# Appendix. Stokes operators, Schwinger angular momentum and polarisation noise

A beam occupies one spatial and temporal mode with two orthogonal linear polarisations, H and V. The annihilation operators obey $[a_k,a_l^\dagger]=\delta_{kl}$ and $[a_k,a_l]=0$, and $n_k=a_k^\dagger a_k$. The Stokes operators are

$$S_0=n_H+n_V,\qquad S_1=n_H-n_V,$$

$$S_2=a_H^\dagger a_V+a_V^\dagger a_H,\qquad S_3=i\,(a_V^\dagger a_H-a_H^\dagger a_V).$$

Thus $S_2$ is the photon-number difference of the diagonal modes $(a_H\pm a_V)/\sqrt2$, and $S_3$ that of the circular modes $(a_H\mp ia_V)/\sqrt2$, with the upper sign counted positive. We write $\mathbf S=(S_1,S_2,S_3)$ and $\operatorname{Var}X=\langle X^2\rangle-\langle X\rangle^2$. States may be pure or mixed and have finite $\langle S_0^2\rangle$.

## Problem 1. The commutators

*Find the commutators of the four Stokes operators.*

**Solution.** For a $2\times2$ matrix $A$ define $Q(A)=\sum_{kl}a_k^\dagger A_{kl}a_l$. Then $S_j=Q(\sigma_j)$, where $\sigma_0$ is the unit matrix and the Pauli matrices are numbered as

$$\sigma_1=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad \sigma_2=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad \sigma_3=\begin{pmatrix}0&-i\\i&0\end{pmatrix}.$$

They obey $\sigma_j^2=\sigma_0$ and $[\sigma_1,\sigma_2]=2i\sigma_3$ cyclically. Moving one annihilator through one creator gives

$$Q(A)Q(B)={:}Q(A)Q(B){:}+Q(AB),\tag{1}$$

where the colons denote normal order. The normally ordered term is symmetric in $A$ and $B$, so $[Q(A),Q(B)]=Q([A,B])$. Hence

$$[S_1,S_2]=2iS_3,\quad [S_2,S_3]=2iS_1,\quad [S_3,S_1]=2iS_2,\quad [S_0,S_j]=0.\tag{2}$$

## Problem 2. The angular momentum

*Evaluate $S_1^2+S_2^2+S_3^2$ and identify the spin carried by $n$ photons.*

**Solution.** Put $J_+=(S_2+iS_3)/2=a_H^\dagger a_V$ and $J_-=J_+^\dagger$. Then

$$S_2^2+S_3^2=2(J_+J_-+J_-J_+)=2n_H(n_V+1)+2n_V(n_H+1)=4n_Hn_V+2S_0.$$

Adding $S_1^2=S_0^2-4n_Hn_V$ gives

$$S_1^2+S_2^2+S_3^2=S_0(S_0+2).\tag{3}$$

By (2), $\mathbf J=(J_x,J_y,J_z)=(S_2,S_3,S_1)/2$ obeys $[J_x,J_y]=iJ_z$ cyclically. This is Schwinger's representation of angular momentum, in units of $\hbar$. Equation (3) reads $\mathbf J^2=(S_0/2)(S_0/2+1)$. The $n+1$ number states $|n_H,n_V\rangle$ with $n_H+n_V=n$ therefore form one multiplet of spin $n/2$, in which $J_z$ has the eigenvalue $(n_H-n_V)/2$.

## Problem 3. The noise bound

*Bound the sum of the three variances from below, and find the states that reach the bound.*

**Solution.** Averaging (3) and subtracting $|\langle\mathbf S\rangle|^2$ gives

$$\sum_{j=1}^3\operatorname{Var}S_j=2\langle S_0\rangle+\operatorname{Var}S_0+\langle S_0\rangle^2-|\langle\mathbf S\rangle|^2.$$

Let $\mathbf u$ be the unit vector along $\langle\mathbf S\rangle$, or any unit vector if that mean vanishes. The matrix $\mathbf u\cdot\boldsymbol\sigma$ has eigenvalues $\pm1$. Its orthonormal eigenvectors define two polarisation modes with number operators $n_\pm$, in terms of which $\mathbf u\cdot\mathbf S=n_+-n_-$ and $S_0=n_++n_-$. It follows that $|\langle\mathbf S\rangle|=\langle n_+\rangle-\langle n_-\rangle\le\langle S_0\rangle$ and

$$\sum_{j=1}^3\operatorname{Var}S_j=2\langle S_0\rangle+\operatorname{Var}S_0+4\langle n_+\rangle\langle n_-\rangle.\tag{4}$$

The last two terms are non-negative, so

$$\boxed{\operatorname{Var}S_1+\operatorname{Var}S_2+\operatorname{Var}S_3\;\ge\;2\langle S_0\rangle+\operatorname{Var}S_0\;\ge\;2\langle S_0\rangle.}\tag{5}$$

The first inequality is an equality if and only if one polarisation mode is empty, the second if and only if the total photon number is sharp. The value $2\langle S_0\rangle$ is thus reached by number states of a single polarisation mode. For example, $|n,0\rangle$ is an eigenstate of $S_1$, while $S_2|n,0\rangle=\sqrt n\,|n-1,1\rangle$ and $S_3|n,0\rangle=i\sqrt n\,|n-1,1\rangle$. Its three variances are $0$, $n$ and $n$.

## Problem 4. Coherent beams and their mixtures

*Find the variances for a coherent state, and for a state with a non-negative Glauber–Sudarshan function $P$.*

**Solution.** Since $\sigma_j^2=\sigma_0$, equation (1) gives

$$S_j^2={:}S_j^2{:}+S_0,\qquad j=0,1,2,3.\tag{6}$$

In a coherent state with amplitudes $\boldsymbol\alpha=(\alpha_H,\alpha_V)^{\mathsf T}$, normally ordered averages follow by replacing $a_k$ with $\alpha_k$. With $f_j=\boldsymbol\alpha^\dagger\sigma_j\boldsymbol\alpha$ we have $\langle S_j\rangle=f_j$ and $\langle{:}S_j^2{:}\rangle=f_j^2$, so

$$\operatorname{Var}S_j=\langle S_0\rangle,\qquad j=0,1,2,3,\tag{7}$$

whatever the polarisation. This defines the shot-noise level. The three variances add up to $3\langle S_0\rangle$. A coherent beam therefore saturates the first inequality of (5), and exceeds $2\langle S_0\rangle$ by its photon-number variance.

For $\rho=\int P(\boldsymbol\alpha)\,|\boldsymbol\alpha\rangle\langle\boldsymbol\alpha|\,d^4\alpha$, normally ordered averages are averages over $P$, and (6) gives

$$\operatorname{Var}S_j=\langle S_0\rangle+\int P(\boldsymbol\alpha)\,\bigl(f_j-\langle S_j\rangle\bigr)^2\,d^4\alpha.\tag{8}$$

If $P\ge0$, no Stokes variance lies below shot noise.

## Problem 5. One component below shot noise

*Let H be coherent with real amplitude $\beta>0$, and let V be in the squeezed vacuum $\exp[r(a_V^2-a_V^{\dagger2})/2]\,|0\rangle$ with $r>0$. Find the variances and compare them with (4).*

**Solution.** Squeezing maps $a_V$ to $a_V\cosh r-a_V^\dagger\sinh r$. Vacuum averages of the mapped operators give $\langle a_V\rangle=0$, $\langle n_V\rangle=\sinh^2r$, $\langle a_V^2\rangle=-\sinh r\cosh r$ and $\operatorname{Var}n_V=2\sinh^2r\cosh^2r$. Hence $\langle S_0\rangle=\beta^2+\sinh^2r$ and $\langle\mathbf S\rangle=(\beta^2-\sinh^2r,0,0)$. Averaging

$$S_{2,3}^2=n_H(n_V+1)+n_V(n_H+1)\pm\bigl(a_H^{\dagger2}a_V^2+a_V^{\dagger2}a_H^2\bigr),$$

with the upper sign for $S_2$, yields

$$\operatorname{Var}S_2=\beta^2e^{-2r}+\sinh^2r,\qquad \operatorname{Var}S_3=\beta^2e^{2r}+\sinh^2r.\tag{9}$$

The modes are independent, so $\operatorname{Var}S_1=\operatorname{Var}S_0=\beta^2+2\sinh^2r\cosh^2r$. The sum of the three variances is $2\langle S_0\rangle+\operatorname{Var}S_0+4\beta^2\sinh^2r$, in agreement with (4). Yet $\operatorname{Var}S_2<\langle S_0\rangle$: the bound on the sum allows a single component to fall below shot noise. By (8), this state has no non-negative $P$.

## Problem 6. Measuring a rotation with loss

*The polarisation is rotated by an angle $\theta$ from H towards V. Both modes are then attenuated with the same power transmission $T$, where $0<T\le1$, and $S_2$ is measured by subtracting the counts behind a diagonal polarising splitter. Find the angular uncertainty.*

**Solution.** The rotation is $U=e^{-i\theta S_3}$, which maps $(a_H,a_V)$ to $(a_H\cos\theta-a_V\sin\theta,\;a_H\sin\theta+a_V\cos\theta)$. Therefore

$$U^\dagger S_2U=S_2\cos2\theta+S_1\sin2\theta\equiv S_\theta.$$

Loss replaces $a_k$ with $\sqrt T\,a_k+\sqrt{1-T}\,v_k$, where the modes $v_k$ are in vacuum. The means of $S_j$ then scale as $T$ and those of ${:}S_j^2{:}$ as $T^2$. Let the subscript d mark detected quantities, and let unmarked averages refer to the incident state. With the mean detected photon number $N=T\langle S_0\rangle$, equation (6) gives

$$\langle S_2\rangle_{\rm d}=T\langle S_\theta\rangle,\qquad \operatorname{Var}_{\rm d}S_2=T^2\operatorname{Var}S_\theta+(1-T)N.\tag{10}$$

Define the uncertainty of one reading by linear error propagation,

$$\delta\theta=\frac{\sqrt{\operatorname{Var}_{\rm d}S_2}}{\bigl|\partial\langle S_2\rangle_{\rm d}/\partial\theta\bigr|}.$$

A coherent H-polarised beam remains coherent under rotation and loss. It has $\langle S_2\rangle_{\rm d}=N\sin2\theta$ and, by (7), $\operatorname{Var}_{\rm d}S_2=N$. Thus $\delta\theta=1/(2\sqrt N\,|\cos2\theta|)$, which at $\theta=0$ is the shot-noise limit

$$\delta\theta_{\rm SN}=\frac{1}{2\sqrt N}.\tag{11}$$

For the state of Problem 5, with $\beta^2>\sinh^2r$ and at $\theta=0$, equations (9) and (10) give

$$\delta\theta_{\rm sq}=\frac{\sqrt{T\beta^2\,(1-T+Te^{-2r})+T\sinh^2r}}{2T\,(\beta^2-\sinh^2r)}.\tag{12}$$

As $\beta\to\infty$ at fixed $r$, the ratio $\delta\theta_{\rm sq}/\delta\theta_{\rm SN}$ at equal $N$ tends to $\sqrt{1-T+Te^{-2r}}$.

For an arbitrary incident state, (10) gives $\operatorname{Var}_{\rm d}S_2\ge(1-T)N$. The magnitude of the slope is at most $2T|\langle\mathbf S\rangle|$, which by Problem 3 is at most $2N$. This readout therefore obeys

$$\delta\theta\ge\sqrt{1-T}\;\delta\theta_{\rm SN}.\tag{13}$$

## Problem 7. Kerr rotation on a nickel film

*A Ni film is held at 300 K, below the bulk Curie temperature of 627.5 K (compiled value, Pajda 2001). A coherent H-polarised beam of wavelength $\lambda$ = 800 nm and power $W$ = 1 mW strikes it at normal incidence. Counts are collected for $\tau$ = 1 ms, which defines the temporal mode.*

*Represent the film by a model reflector with an assumed polarisation-independent reflectance $R$ = 0.6 and no Kerr ellipticity. It rotates the polarisation by $\theta=\theta_Km$, where $m$ is the perpendicular magnetisation divided by its saturation value and $\theta_K$ = 0.001 rad is assumed. H and V refer to the same laboratory axes before and after reflection. Assume a combined collection and detection efficiency $\eta$ = 0.8, constant $m$ during a reading, and no electronic noise.*

*Find the model's Stokes noise, its resolution in angle and magnetisation, and the gain from squeezing with an assumed $r$ = 1.*

**Solution.** The photon energy is $hc/\lambda$ = 1.55 eV, so the incident mean photon number is $\langle S_0\rangle=W\tau\lambda/(hc)$ = 4.03 × 10¹². Reflection and detection combine into $T=R\eta$ = 0.480, which leaves $N$ = 1.93 × 10¹² detected photons.

By (7), each detected Stokes component has the standard deviation $\sqrt N$ = 1.39 × 10⁶. The three variances sum to $3N$ = 5.80 × 10¹², against the bound $2N$ = 3.87 × 10¹² of (5).

At saturation, $m=1$, the mean difference count is $N\sin2\theta_K$ = 3.87 × 10⁹, and the signal-to-noise ratio is $\sqrt N\sin2\theta_K$ = 2780. Near $m=0$, equation (11) becomes

$$\delta\theta_{\rm SN}=\frac12\sqrt{\frac{hc}{R\,\eta\,W\tau\lambda}},$$

which is 3.60 × 10⁻⁷ rad. The magnetisation uncertainty is $\delta m=\delta\theta_{\rm SN}/\theta_K$ = 3.60 × 10⁻⁴. It scales as $\tau^{-1/2}$, so a target of $\delta m_*$ = 0.0001 requires a counting time $\tau\,(\delta m/\delta m_*)^2$ = 12.9 ms.

Now place squeezed vacuum in the incident V mode and keep the incident photon number fixed, so that $\beta^2=\langle S_0\rangle-\sinh^2r$. Equation (12) gives $\delta\theta_{\rm sq}$ = 2.75 × 10⁻⁷ rad, or 0.765 times the shot-noise value. By (13), no incident state with this mean photon number brings the $S_2$ readout of the model film below 0.721 times the shot-noise value, that is, below 2.59 × 10⁻⁷ rad.

Squeezed light is compared with the coherent beam and with the loss bound (13) in the figure, which shows the large-$\beta$ ratio $\delta\theta_{\rm sq}/\delta\theta_{\rm SN}=\sqrt{1-T+Te^{-2r}}$ against $T$ for $r$ = 0.5, 1 and 2. Without loss the ratio falls to $e^{-r}$, but as $T$ decreases the curves crowd against the bound and rise towards shot noise. At the model film's $T$ = 0.480, the curve for $r$ = 1 already lies close to the bound, so stronger squeezing gains little unless the loss is reduced.

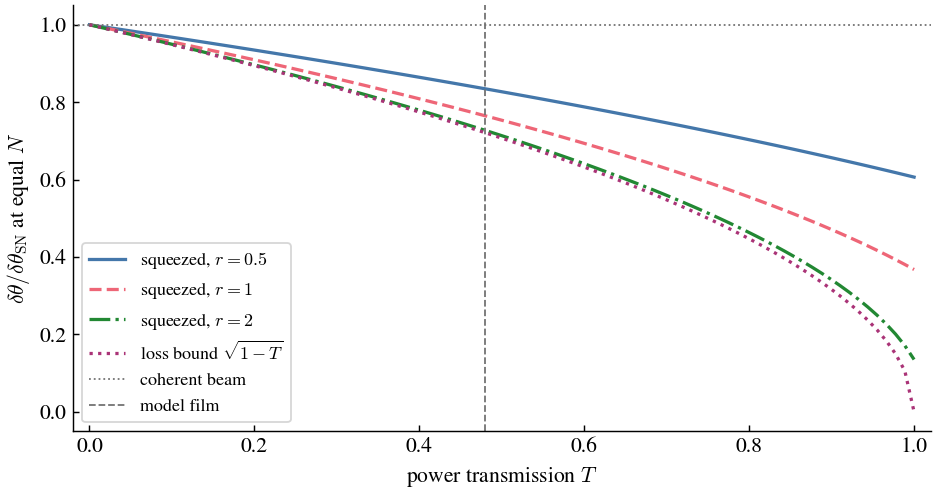

